# Heavy band or many valleys?

A narrow d band and a many-valley semiconductor can both have a large density of states at the Fermi level, one through heavy mass, the other through repetition. Put either kind of d pocket beside a light s pocket, and how much of the current do the d electrons carry? The curves come from a Boltzmann model with room-temperature lattice scattering and round parameters that represent no particular metal. $N_d$ and $N_s$ are the d and s densities of states, $\rho$ is the resistivity, and $\rho_0$ is its value without d states.

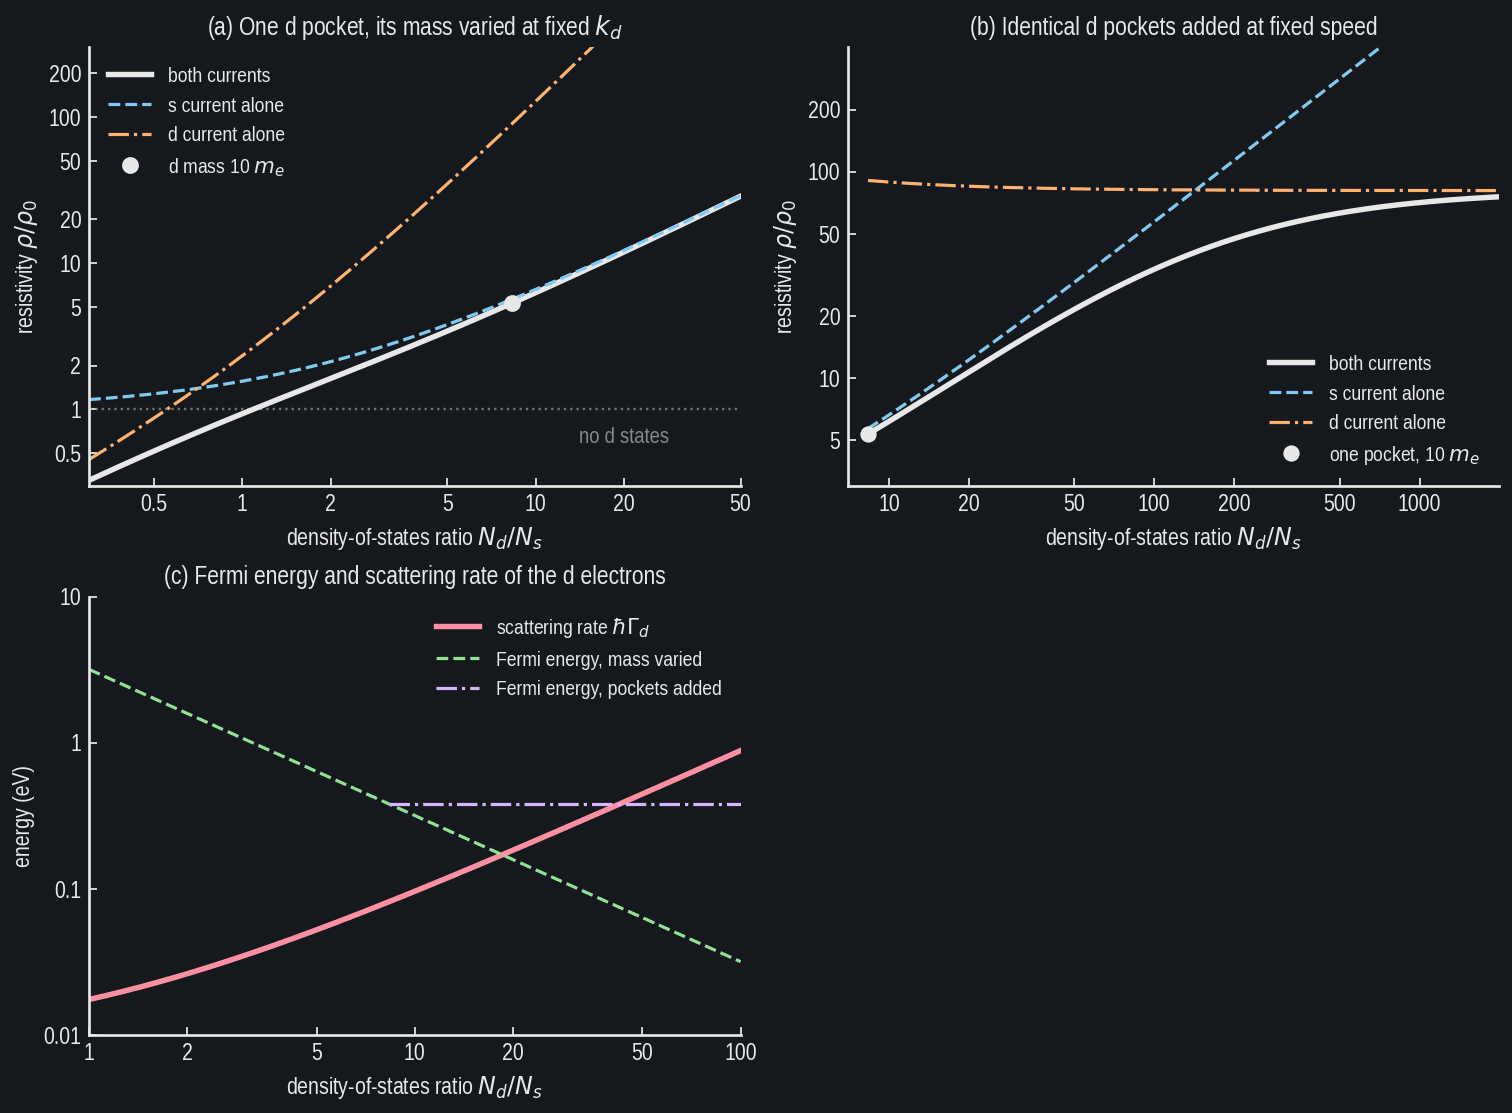

## What carries over, what changes

The blue curve follows the same law in (a) and (b): an s electron is scattered according to how many d states there are, whatever their speed.

The orange curves differ. The d conductivity varies as $N_d v_d^2/\Gamma_d$, with $v_d$ the d speed and $\Gamma_d$ the d scattering rate. The model couples d electrons as strongly to other d valleys as to their own. At large $N_d$, $\Gamma_d$ therefore grows nearly in step with $N_d$, leaving $v_d^2$. Extra mass lowers that speed; extra valleys leave it alone.

## Reading off the d share

The two currents flow in parallel, so the d electrons carry the fraction

$$\frac{\sigma_d}{\sigma}=\frac{\rho}{\rho_d}=\frac{\text{white}}{\text{orange}}.$$

**Heavy pocket.** In (a), go to where orange reaches 200. White is just under 8 there, so the share is about 4%, and it shrinks further to the right.

**Many valleys.** In (c), find where pink meets purple and carry that density-of-states ratio over to (b). Divide white by orange: the d electrons now carry nearly a quarter of the current.

That crossing also marks how far to trust the estimate. With $k_d$ the d Fermi wavevector and $\lambda_d$ the mean free path, $k_d\lambda_d=2E_F/\hbar\Gamma_d$, which equals 2 where the curves meet. The path is then only a third of a wavelength, too short for a Boltzmann description. The plateau in (b), where d electrons dominate the current, lies beyond this point and is a formal limit of the model.